Dear Clara,

Take your silver tracer moving down a dislocation in copper, with the lattice around the dislocation drawing tracer off. If you change one condition of the anneal, does the tracer reach deeper or less deep, and by what factor? I put four changes to the model below: a longer anneal, a wider pipe, a faster lattice and a hotter furnace. All of them can be answered from one penetration length.

## The law

Let the dislocation be a straight cylinder of radius $a$, normal to the surface $y=0$, with diffusivity $D_p$ inside and lattice diffusivity $D$ outside. Let $c(y,t)$ be the tracer concentration in the lattice at the pipe wall. The concentration inside the pipe is $s\,c$, where $s$ is the enrichment. The crystal starts without tracer, and the surface holds $c(0,t)=c_0$ from $t=0$ on. Lattice diffusion is taken as radial, which requires $\sqrt{Dt}\ll L$, where $L$ is the penetration length found below. Neighbouring pipes are taken to be much farther apart than the radius $R$ found below.

A slice of pipe gains tracer along $y$ and loses the amount $q$ per unit length and time through its wall:

$$\pi a^2 s\,\frac{\partial c}{\partial t}=\pi a^2 s D_p\,\frac{\partial^2 c}{\partial y^2}-q .$$

With the Laplace transform $\bar f(p)=\int_0^\infty f\,e^{-pt}\,dt$ and $\kappa=\sqrt{p/D}$, the decaying radial solution is $\bar c\,K_0(\kappa r)/K_0(\kappa a)$, where $K_0$ and $K_1$ are modified Bessel functions. Its gradient at the wall gives

$$\bar q=2\pi D\,\bar c\;\frac{\kappa a\,K_1(\kappa a)}{K_0(\kappa a)}\simeq\frac{2\pi D\,\bar c}{\Lambda_p},\qquad \Lambda_p=-\ln\frac{\kappa a}{2}-\gamma .$$

The second form holds for $\kappa a\ll1$, and $\gamma=$ 0.5772 is Euler's constant. Times near $t$ correspond to $p$ near $1/t$, so the condition reads $a\ll\sqrt{Dt}$. I also drop the storage term on the left of the balance, which requires $L^2\ll D_pt$. What remains is

$$\frac{d^2\bar c}{dy^2}=\frac{2D}{s a^2D_p\Lambda_p}\,\bar c,\qquad \bar c=\frac{c_0}{p}\exp\!\left(-y\sqrt{\frac{2D}{s a^2D_p\Lambda_p}}\right).$$

Apart from the factor $1/p$, this depends on $p$ through $\ln(1/p)$ alone. To return to time, use the pair

$$\frac{1}{p^{1+\varepsilon}}\;\leftrightarrow\;\frac{t^{\varepsilon}}{\Gamma(1+\varepsilon)}=e^{\varepsilon(\ln t+\gamma)}\left(1-\frac{\pi^2}{12}\varepsilon^2+\dots\right).$$

Each power of $\varepsilon$ in the bracket acts as a derivative with respect to $\ln t$. A slowly varying function $g(\ln(1/p))/p$ therefore becomes $g(\ln t+\gamma)$, with $-(\pi^2/12)\,g''$ as the first correction. In $\Lambda_p$ this replaces $\ln(1/p)$ by $\ln t+\gamma$:

$$\Lambda=\tfrac12\ln\frac{4Dt}{a^2}+\frac{\gamma}{2}-\gamma=\ln\frac{R}{a},\qquad R=2\sqrt{Dt}\;e^{-\gamma/2}.$$

The law is then

$$\boxed{\,c=c_0\,e^{-y/L},\qquad L^2=\frac{s\,a^2D_p}{2D}\,\ln\frac{R}{a}\,}$$

With $\eta=y/L$, differentiating the profile twice with respect to $\ln t$ gives the first correction relative to $c$:

$$-\frac{\pi^2}{12}\,\frac{\eta(\eta-3)}{16\Lambda^2}.$$

The law thus also needs $\Lambda\gg1$ and $\eta\ll4\Lambda$.

## The reference anneal

The transport data are those of a model, so the numbers describe the model and not measured silver in copper. I take Arrhenius forms with $k$ as Boltzmann's constant:

$$D=D_0e^{-Q/kT},\qquad D_p=D_{p0}e^{-Q_p/kT},\qquad s=e^{E_s/kT}.$$

The assumed parameters are:

- pipe radius $a=$ 0.5 nm and pipe spacing 10 µm;
- prefactors $D_0=$ 0.5 cm²/s and $D_{p0}=$ 0.5 cm²/s;
- activation energies $Q=$ 2.0 eV and $Q_p=$ 1.2 eV;
- binding energy of the tracer to the pipe $E_s=$ 0.2 eV.

The anneal lasts 36000 s at 700 K. This gives $D=$ 1.99 × 10⁻¹⁵ cm²/s, $D_p=$ 1.15 × 10⁻⁹ cm²/s and $s=$ 27.5. From these follow $R=$ 127 nm, $\Lambda=$ 5.54 and

$$L=\sqrt{\frac{s\,a^2D_p\Lambda}{2D}}$$

with the value 3.31 µm. At a depth of 10 µm the wall concentration is 4.88 % of $c_0$.

The inversion can be checked at this depth. I transform the boxed profile back numerically, from $t$ to $p$, and compare it with the transform of the full balance, storage and Bessel functions included. At $p$ equal to the inverse anneal time, $p\bar c/c_0$ is 0.04500 from the profile and 0.04478 from the full balance.

## Change 1: anneal four times as long

**Reasoning.** The tracer cloud around the pipe spreads with time. Its gradient at the wall becomes flatter, the pipe leaks less, and $L$ grows. Time enters through $R$ alone, and $R$ sits inside a logarithm. Fourfold time doubles $R$ and adds $\ln2$ to $\Lambda$, so the gain in $L$ should be small beside the factor 2 by which $\sqrt{Dt}$ grows.

**Calculation.**

$$\frac{L'}{L}=\sqrt{1+\frac{\ln2}{\Lambda}}$$

The ratio is 1.06. The length rises by 6.07 %, while the wall concentration at the chosen depth rises by 18.9 %. The concentration responds more strongly because $L$ stands in the exponent and the depth exceeds $L$.

## Change 2: pipe twice as wide

**Reasoning.** Keep $s$ and $D_p$ fixed. The cross-section becomes four times as large, so the pipe carries four times the flow for the same gradient. That alone would double $L$. But the wall has also moved outward, closer to $R$, which shortens the radial path and strengthens the leakage. The result is an increase by somewhat less than a factor 2.

**Calculation.**

$$\frac{L'}{L}=2\sqrt{1-\frac{\ln2}{\Lambda}}$$

The ratio is 1.87.

There is a second way to pose this change. Suppose the product $s\,a^2D_p$ is held fixed while $a$ doubles, so that $s$ falls to a quarter. The gain in carrying capacity is gone and the stronger leakage remains. The sign reverses, and $L'/L=\sqrt{1-\ln2/\Lambda}$ equals 0.935. You therefore need to say what is held fixed before the question about the radius has an answer.

## Change 3: lattice diffusivity four times as large

**Reasoning.** Keep the time, $s$ and $D_p$ fixed. A faster lattice takes tracer from the pipe more readily, so $L$ must fall. The prefactor $1/D$ in $L^2$ would halve $L$. Against this, the cloud is wider and its gradient flatter, exactly as in change 1, because $R$ depends on the product $Dt$. The fall is therefore a little less than a halving.

**Calculation.**

$$\frac{L'}{L}=\frac12\sqrt{1+\frac{\ln2}{\Lambda}}$$

The ratio is 0.530. Changes 1 and 3 raise $Dt$ by the same factor and move $L$ in opposite directions. Knowing $Dt$ is thus not enough to predict the penetration.

## Change 4: furnace at 750 K instead of 700 K

**Reasoning.** Heat speeds up the pipe, which favours depth. It speeds up the lattice more, because $Q>Q_p$, and it weakens the enrichment. The combination $sD_p/D$ varies as $\exp[(Q-Q_p+E_s)/kT]$ and falls on heating. The logarithm rises with $D$ and opposes this fall. To see which wins, write $\beta=1/kT$ and differentiate at fixed time:

$$\frac{d\ln L}{d\beta}=\frac{Q-Q_p+E_s}{2}-\frac{Q}{4\Lambda}.$$

The sign is positive when $2\Lambda(Q-Q_p+E_s)>Q$. The model meets this condition, with 11.1 eV on the left and 2.0 eV on the right. Heating lowers $\beta$, so it shortens $L$: the hotter anneal penetrates less deeply along the pipe.

**Calculation.** Multiplying the derivative at 700 K by the change in $\beta$ gives the estimate $L'/L=$ 0.636. Evaluating the full law at both temperatures gives 0.630. Meanwhile $\sqrt{Dt}$ in the lattice grows by a factor 3.02. The lattice profile and the pipe profile respond to heat with opposite signs.

Change 4, the hotter furnace, is drawn here as a continuous change of temperature: the plot shows $L$ and $\sqrt{Dt}$ against $T$, with the anneal time held at 36000 s, the pipe radius at 0.5 nm, and the prefactors and energies as in the reference anneal. On heating, $L$ falls while $\sqrt{Dt}$ rises, so the two lengths draw closer together, but $L$ remains the larger over the whole range shown.

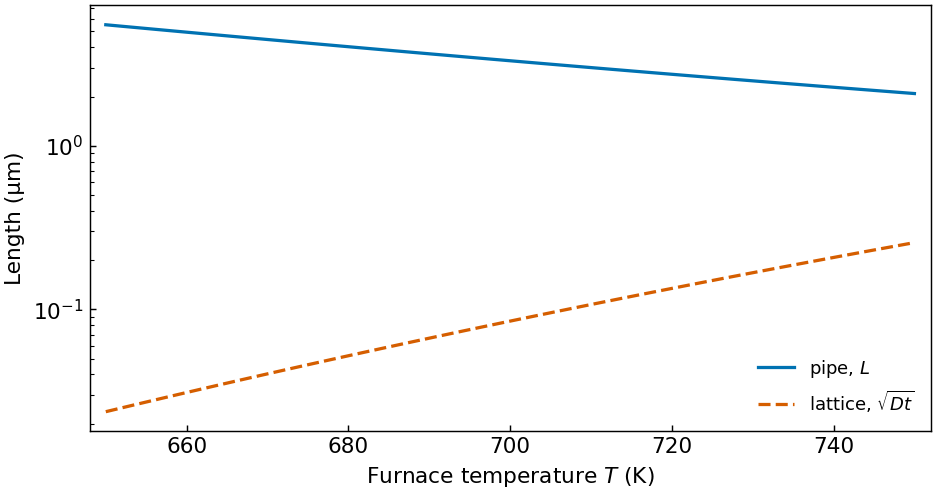

## The answers side by side

The last column is the wall concentration at 10 µm depth.

| Change | $L$ (µm) | $L'/L$ | $c/c_0$ (%) |
|---|---|---|---|
| reference | 3.31 | 1 | 4.88 |
| time × 4 | 3.51 | 1.06 | 5.80 |
| radius × 2, $s$ and $D_p$ fixed | 6.19 | 1.87 | 19.9 |
| radius × 2, $s a^2D_p$ fixed | 3.10 | 0.935 | 3.96 |
| lattice diffusivity × 4 | 1.76 | 0.530 | 0.336 |
| hotter furnace | 2.09 | 0.630 | 0.829 |

The premises can be checked row by row. In all six rows $R$ is more than 50 times the pipe radius and less than 1/10 of the pipe spacing, $\sqrt{Dt}$ is below 1/5 of $L$, and $L^2/(D_pt)$ is below 1/50. The first correction from the inversion changes $c$ by at most 2.0 % in the table.

For predicting a sign, ask two questions in order. Does the change alter the prefactor $s a^2D_p/D$? If it does, that sets the direction in each of the cases above. If it does not, the logarithm decides, and $L$ follows the ratio $R/a$: upward for a longer anneal, downward for a wider pipe of equal carrying capacity.

Yours,
Jonas